# Choosing the first grid point for a heavy-ion integration

**The need.** You are testing a program that integrates the Dirac ground state of one-electron ions. The test cases are zirconium ($Z=40$) and lead ($Z=82$), with a point nucleus, for which exact answers exist. The program must deliver the normalization integral and the hyperfine integral, which measures the electron's coupling to a point magnetic dipole at the centre.

The grid is logarithmic, with 100 steps per decade, and ends at 10 Bohr lengths of the ion. Everything inside the first point $r_0$ is left out, and this omission may cost at most 0.1 % of either integral. One $r_0$ must serve both ions.

**The candidates.** $r_0 = 10^{-2}$, $10^{-4}$ or $10^{-6}$ Bohr lengths, costing 300, 500 or 700 steps.

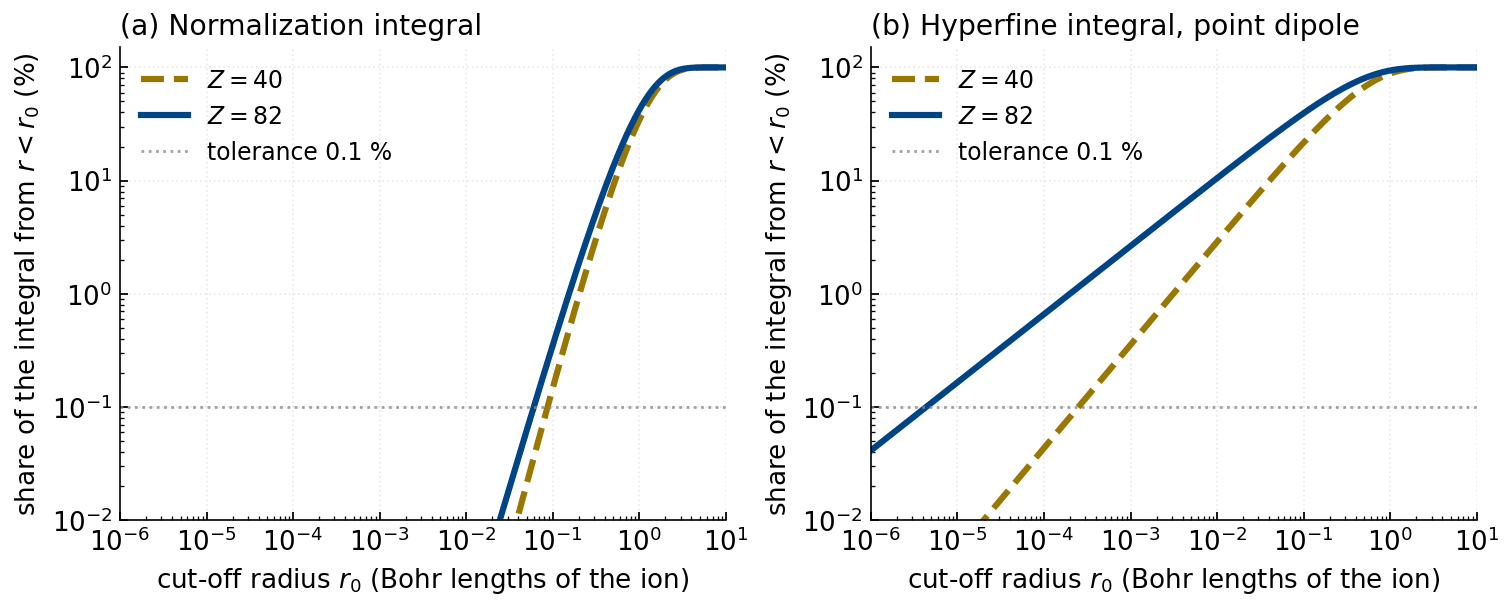

**The selection.** Go up from each candidate and compare the curves with the dotted line. In panel (a) all three candidates pass, so normalization alone would let you buy the cheapest grid. Panel (b) removes $10^{-2}$ for both ions. At $10^{-4}$ the two ions disagree: see which curve is still above the line, and by how much. That ion sets the design.

**Choice: $r_0 = 10^{-6}$.** At the left edge of panel (b), the solid curve reads about 0.04 %, a margin of about 2.5 below the tolerance. The other three curves lie lower still.

**What more margin would cost.** On the solid curve in (b), the share rises from about 0.17 % at $10^{-5}$ to about 2.7 % at $10^{-3}$. That is a factor of 16 over two decades, so the slope is

$$\frac{\log_{10} 16}{2} \approx 0.60.$$

Theory gives the same number. Near a point nucleus the omitted share grows as $r_0^{\,2\gamma-1}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$ and $\alpha\approx1/137$. For lead, $2\gamma-1=0.60$. The nuclear charge therefore sets the exponent itself, which is why the two lines in (b) spread apart towards small radii.

For your grid this means that another decade, 100 more steps, cuts the omission only by $10^{0.60}\approx 4$. If the tolerance were tightened to 0.01 %, $r_0=10^{-7}$ would land almost exactly on the limit. You would choose $10^{-8}$, where the share is about 0.0025 %, and pay for 900 steps.

**Where the choice applies.** A Bohr length of the lead ion is 645 fm, so $r_0$ is less than a thousandth of a femtometre. A real lead nucleus has a radius of roughly 7 fm, or about $10^{-2}$ on the axis. Read the solid curve in (b) there: that share of the point-dipole integral comes from a region where the point model no longer describes the real ion. Keep this $r_0$ for the test, and choose a new one when you give the nucleus a size.